# Coherent phonon damping of an ordered adsorbate layer

**Result.** Adsorbates of mass $m$ and areal density $n_a$ vibrate in phase along the surface normal. Their frequency on a clamped substrate is $\omega_0$. The substrate has mass density $\rho$ and speed $c$ for longitudinal waves along the normal. The layer loses its vibrational energy at the rate

$$\gamma=\frac{n_a m\,\omega_0^2}{\rho c},\qquad \gamma<2\omega_0 .$$

At fixed $m$, $\omega_0$ and substrate, $\gamma$ is proportional to $n_a$.

## Premises and conventions

1. The substrate is a linear, lossless elastic continuum filling $z>0$. The $z$ axis points into the solid along [111] of a cubic crystal. All displacements along $z$ are positive into the solid.
2. Each adsorbate is a rigid mass $m$ bound to the surface by a harmonic spring of stiffness $k=m\omega_0^2$.
3. The parallel wavevector is zero: all adsorbates have the same vertical displacement $u(t)$. Forces between adsorbates depend on their relative positions, which stay fixed, so they drop out of the vertical motion.
4. The layer loads the surface with its area-averaged force. Section 5 finds when the lateral structure of the load radiates no further bulk waves.
5. The substrate is at rest and unstrained at $t=0$, when the layer receives a vertical velocity. No wave returns from the depth of the solid.
6. Phonon emission is the sole loss channel of the model.

The surface displacement is $s(t)$ and the bond compression is $w=u-s$. A dot is a time derivative. The rate $\gamma$ refers to energy; the amplitude decays at $\gamma/2$.

## 1. The wave along the normal

A plane wave with unit propagation vector $\mathbf n$ and unit polarization $\mathbf e$ obeys the Christoffel equation $\Gamma\mathbf e=\rho c^2\mathbf e$. For a cubic crystal with axes along the cube edges,

$$\Gamma_{ii}=C_{11}n_i^2+C_{44}(1-n_i^2),\qquad \Gamma_{ij}=(C_{12}+C_{44})\,n_in_j\quad(i\ne j).$$

Along [111], $n_i^2=n_in_j=1/3$. All diagonal elements equal $(C_{11}+2C_{44})/3$, and all others equal $(C_{12}+C_{44})/3$.

The vector $(1,1,1)$ is an eigenvector. Its eigenvalue is the diagonal element plus twice the off-diagonal one:

$$C_L=\rho c^2=\frac{C_{11}+2C_{12}+4C_{44}}{3}.$$

Vectors normal to [111] have components that sum to zero. Their eigenvalue is the diagonal element minus the off-diagonal one:

$$\rho c_T^2=\frac{C_{11}-C_{12}+C_{44}}{3}.$$

For fields that depend on $z$ alone, the stress vector on a plane of constant $z$ is $\Gamma\,\partial_z\boldsymbol\xi$, where $\boldsymbol\xi$ is the displacement. A normal load therefore excites the longitudinal wave and no transverse one.

## 2. Force needed to move the surface

The longitudinal displacement $\xi(z,t)$ obeys

$$\rho\,\partial_t^2\xi=C_L\,\partial_z^2\xi .$$

Its general solution is $f(t-z/c)+h(t+z/c)$. At $t=0$ both $\xi$ and $\partial_t\xi$ vanish for all $z>0$:

$$f(-z/c)+h(z/c)=0,\qquad f'(-z/c)+h'(z/c)=0 .$$

The $z$ derivative of the first condition gives $-f'(-z/c)+h'(z/c)=0$. Together with the second, this gives $h'=0$ for positive argument. The constant $h$ can be absorbed in $f$, which leaves the outgoing wave

$$\xi(z,t)=s(t-z/c).$$

Consider a surface slab of vanishing thickness. The layer pushes it with force per area $p$, and the solid below pulls it with $C_L\partial_z\xi$. The slab's mass vanishes with its thickness, so the two forces sum to zero:

$$p=-C_L\,\partial_z\xi\big|_{z=0}=\frac{C_L}{c}\,\dot s=\rho c\,\dot s .$$

The solid acts on the layer as a pure resistance, with impedance per area $Z=\rho c$.

## 3. Equations of motion

The spring force on one adsorbate is $-kw$. The reaction on the surface is $+kw$ per adsorbate, hence $p=n_akw$. Thus

$$m\ddot u=-kw,\qquad \rho c\,\dot s=n_akw .$$

Define

$$\gamma=\frac{n_ak}{\rho c}=\frac{n_am\omega_0^2}{\rho c}.$$

The second equation becomes $\dot s=\gamma w$. With $v=\dot u$ and $\dot w=v-\dot s$, the motion is described by two first-order equations:

$$\dot v=-\omega_0^2w,\qquad \dot w=v-\gamma w .$$

Differentiate the second and insert the first:

$$\ddot w+\gamma\dot w+\omega_0^2w=0 .$$

This is a damped oscillator. No expansion in $\gamma/\omega_0$ has been made. The trial function $e^{\lambda t}$ gives $\lambda^2+\gamma\lambda+\omega_0^2=0$, so for $\gamma<2\omega_0$

$$\lambda=-\frac{\gamma}{2}\pm i\Omega,\qquad \Omega=\sqrt{\omega_0^2-\frac{\gamma^2}{4}} .$$

For an initial layer velocity $V$, the conditions are $w(0)=0$ and $\dot w(0)=V$. The solution is

$$w=\frac{V}{\Omega}e^{-\gamma t/2}\sin\Omega t,\qquad
v=Ve^{-\gamma t/2}\left(\cos\Omega t+\frac{\gamma}{2\Omega}\sin\Omega t\right).$$

The second expression follows from $v=\dot w+\gamma w$.

## 4. Energy loss

The vibrational energy of the layer per area, bond energy included, is

$$E=\frac{n_a}{2}\left(mv^2+kw^2\right).$$

Its time derivative is

$$\dot E=n_a\left(mv\dot v+kw\dot w\right)
=n_a\left(-kvw+kvw-k\gamma w^2\right)=-n_ak\gamma w^2 .$$

The power delivered to the solid is $p\dot s=n_akw\cdot\gamma w$. It equals $-\dot E$, so the lost energy leaves as the wave of Section 2.

The instantaneous loss pulsates with $w^2$. The decay rate follows from comparing the state at times separated by half an oscillation, $\tau_h=\pi/\Omega$. Over this interval $\cos\Omega t$ and $\sin\Omega t$ both change sign, while the envelope shrinks by $e^{-\gamma\tau_h/2}$. Hence

$$\begin{pmatrix}v\\w\end{pmatrix}_{t+\tau_h}
=-e^{-\gamma\tau_h/2}\begin{pmatrix}v\\w\end{pmatrix}_t,
\qquad E(t+\tau_h)=e^{-\gamma\tau_h}E(t).$$

The energy decay rate measured between these times is $\gamma$ throughout the range $\gamma<2\omega_0$.

Between them, $E$ never increases, because $\dot E\le0$. For $j\tau_h\le t\le(j+1)\tau_h$ with integer $j\ge0$, this gives

$$e^{-\gamma(j+1)\tau_h}\le\frac{E(t)}{E(0)}\le e^{-\gamma j\tau_h},$$

and therefore

$$\left|\ln\frac{E(t)}{E(0)}+\gamma t\right|\le\frac{\pi\gamma}{\Omega}.$$

For $\gamma\ll\omega_0$ the right side tends to zero, and the energy follows $E(0)e^{-\gamma t}$ at all times.

The energy falls in steps, which lie much closer to the straight line $e^{-\gamma t}$ for $\gamma=\omega_0/5$ than for $\gamma=\omega_0$. The figure shows $E(t)/E(0)$ on a logarithmic scale against $\gamma t$, with $\gamma/\omega_0$ held fixed along each curve and $w(0)=0$. Both curves meet the line at every whole multiple of their own $\tau_h$.

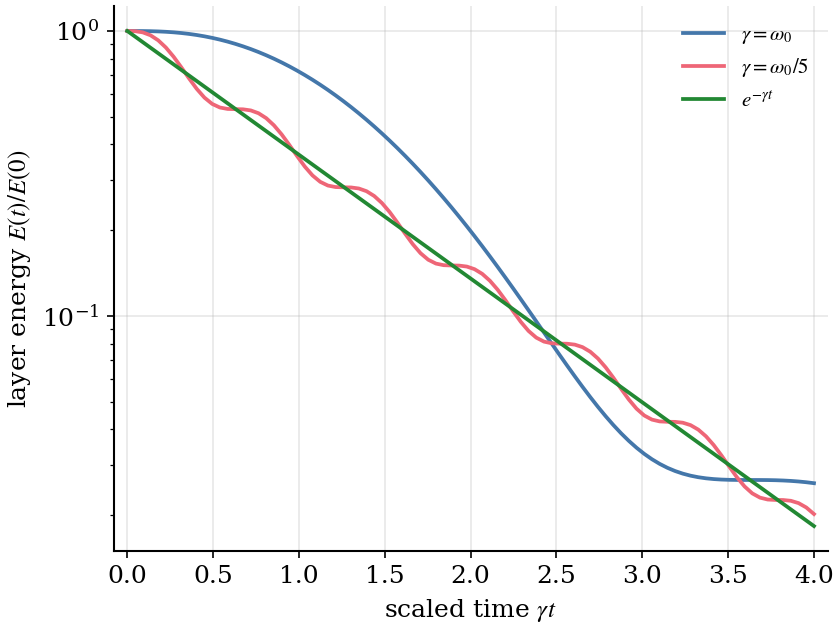

The total radiated energy checks the balance:

$$\int_0^\infty n_ak\gamma w^2\,dt
=\frac{n_ak\gamma V^2}{\Omega^2}\,\frac{2\Omega^2}{\gamma(\gamma^2+4\Omega^2)}
=\frac{n_akV^2}{2\omega_0^2}=\frac{n_amV^2}{2},$$

where $\gamma^2+4\Omega^2=4\omega_0^2$ was used. This is the initial kinetic energy.

**Origin of the coverage factor.** The forces of all adsorbates add in phase, so $p\propto n_a$. The radiated power is $p\dot s=p^2/(\rho c)\propto n_a^2$ at given $w$. The stored energy at given $v$ and $w$ is proportional to $n_a$. Their ratio leaves one factor $n_a$.

**Parallel polarization.** Let the adsorbates move in phase parallel to the surface, with harmonic frequency $\omega_\parallel$. By Section 1 every in-plane direction is a transverse eigenvector. The same steps give $\gamma_\parallel=n_am\omega_\parallel^2/(\rho c_T)$.

## 5. Range of the coverage law

Let the adsorbates form a hexagonal lattice of spacing $a$, with one adsorbate per cell. Then $n_a=2/(\sqrt3\,a^2)$. Point forces at the lattice sites $\mathbf R$ give the load

$$kw\sum_{\mathbf R}\delta(\mathbf r-\mathbf R)
=n_akw\sum_{\mathbf G}e^{i\mathbf G\cdot\mathbf r},$$

where $\mathbf r$ is the position in the surface and $\mathbf G$ runs over the reciprocal lattice of the layer. The term $\mathbf G=0$ is the uniform load of premise 4. The shortest nonzero vectors have length

$$G_1=\frac{4\pi}{\sqrt3\,a},\qquad G_1^2=\frac{8\pi^2n_a}{\sqrt3}.$$

A bulk wave excited by component $\mathbf G$ at steady frequency $\omega$ has parallel wavevector $\mathbf G$ and a real normal component $k_z$. If no bulk sound speed in any direction lies below $v_{\min}$, then

$$\omega^2\ge v_{\min}^2\left(G^2+k_z^2\right)\ge v_{\min}^2G^2 .$$

**A bound for $v_{\min}$.** Put $\varepsilon_{ij}=(e_in_j+e_jn_i)/2$. The Christoffel form can be written

$$\mathbf e\cdot\Gamma\mathbf e=(C_{11}-C_{12})\sum_i\varepsilon_{ii}^2
+C_{12}\Big(\sum_i\varepsilon_{ii}\Big)^2+4C_{44}\sum_{i<j}\varepsilon_{ij}^2 .$$

Assume $C_{12}>0$ and $2C_{44}>C_{11}-C_{12}>0$. Drop the middle term and replace $2C_{44}$ by $C_{11}-C_{12}$:

$$\rho v^2\ge(C_{11}-C_{12})\sum_{i,j}\varepsilon_{ij}^2
=(C_{11}-C_{12})\,\frac{1+(\mathbf e\cdot\mathbf n)^2}{2}
\ge\frac{C_{11}-C_{12}}{2}.$$

Hence $v_{\min}=\sqrt{(C_{11}-C_{12})/(2\rho)}$ serves as the bound.

No component with $\mathbf G\ne0$ radiates a bulk wave at $\omega\le\omega_0$ if $\omega_0<v_{\min}G_1$. This sets a lower density limit. The condition $\gamma<2\omega_0$ sets an upper one:

$$\frac{\sqrt3\,\omega_0^2}{8\pi^2v_{\min}^2}<n_a<\frac{2\rho c}{m\omega_0}.$$

Within these limits, and under the premises, $\gamma\propto n_a$ for a hexagonal layer whose $\omega_0$ is held fixed. Premise 4 leaves out the fields bound to the surface that components with $\mathbf G\ne0$ can excite.

## 6. Illustration: vertical mode of N₂ on Ag(111)

**Inputs.** The elastic constants of Ag are compiled room-temperature values (D. N. Blaschke): $C_{11}=$ 123.99 GPa, $C_{12}=$ 93.67 GPa and $C_{44}=$ 46.12 GPa. The model uses them unchanged. Its assumed parameters are:

- substrate density $\rho=$ 10.5 g/cm³;
- hexagonal monolayer density $n_a=$ 6 nm⁻²;
- vertical mode energy $\hbar\omega_0=$ 6 meV.

The molecule is a rigid mass $m=$ 28 amu.

**Substrate.** The longitudinal modulus along [111] is $C_L=$ 165 GPa. It gives

$$c=\sqrt{C_L/\rho}$$

with the value 3.97 km/s. The impedance $\rho c$ is 4.17 × 10⁷ kg m⁻² s⁻¹.

**Layer.** The angular frequency is $\omega_0=$ 9.12 ps⁻¹, and the mass per area $n_am$ is 2.79 × 10⁻⁷ kg/m².

**Validity.** The stiffness inequalities of Section 5 hold for these constants. The bound is $v_{\min}=$ 1.20 km/s, and the density limits are 1.26 nm⁻² and 197 nm⁻². The assumed layer lies between them.

**Damping.** The energy decay rate and lifetime are

| Quantity | Value |
|---|---|
| $\gamma=n_am\omega_0^2/(\rho c)$ | 0.556 ps⁻¹ |
| $1/\gamma$ | 1.80 ps |
| $\gamma/\omega_0$ | 0.0610 |

The ratio $\gamma/\omega_0$ is below one tenth. A hexagonal layer of half the density, with the same $\omega_0$, still lies within the limits. Its lifetime is twice as long, 3.59 ps. These rates and lifetimes belong to the model with its assumed density, coverage and mode energy.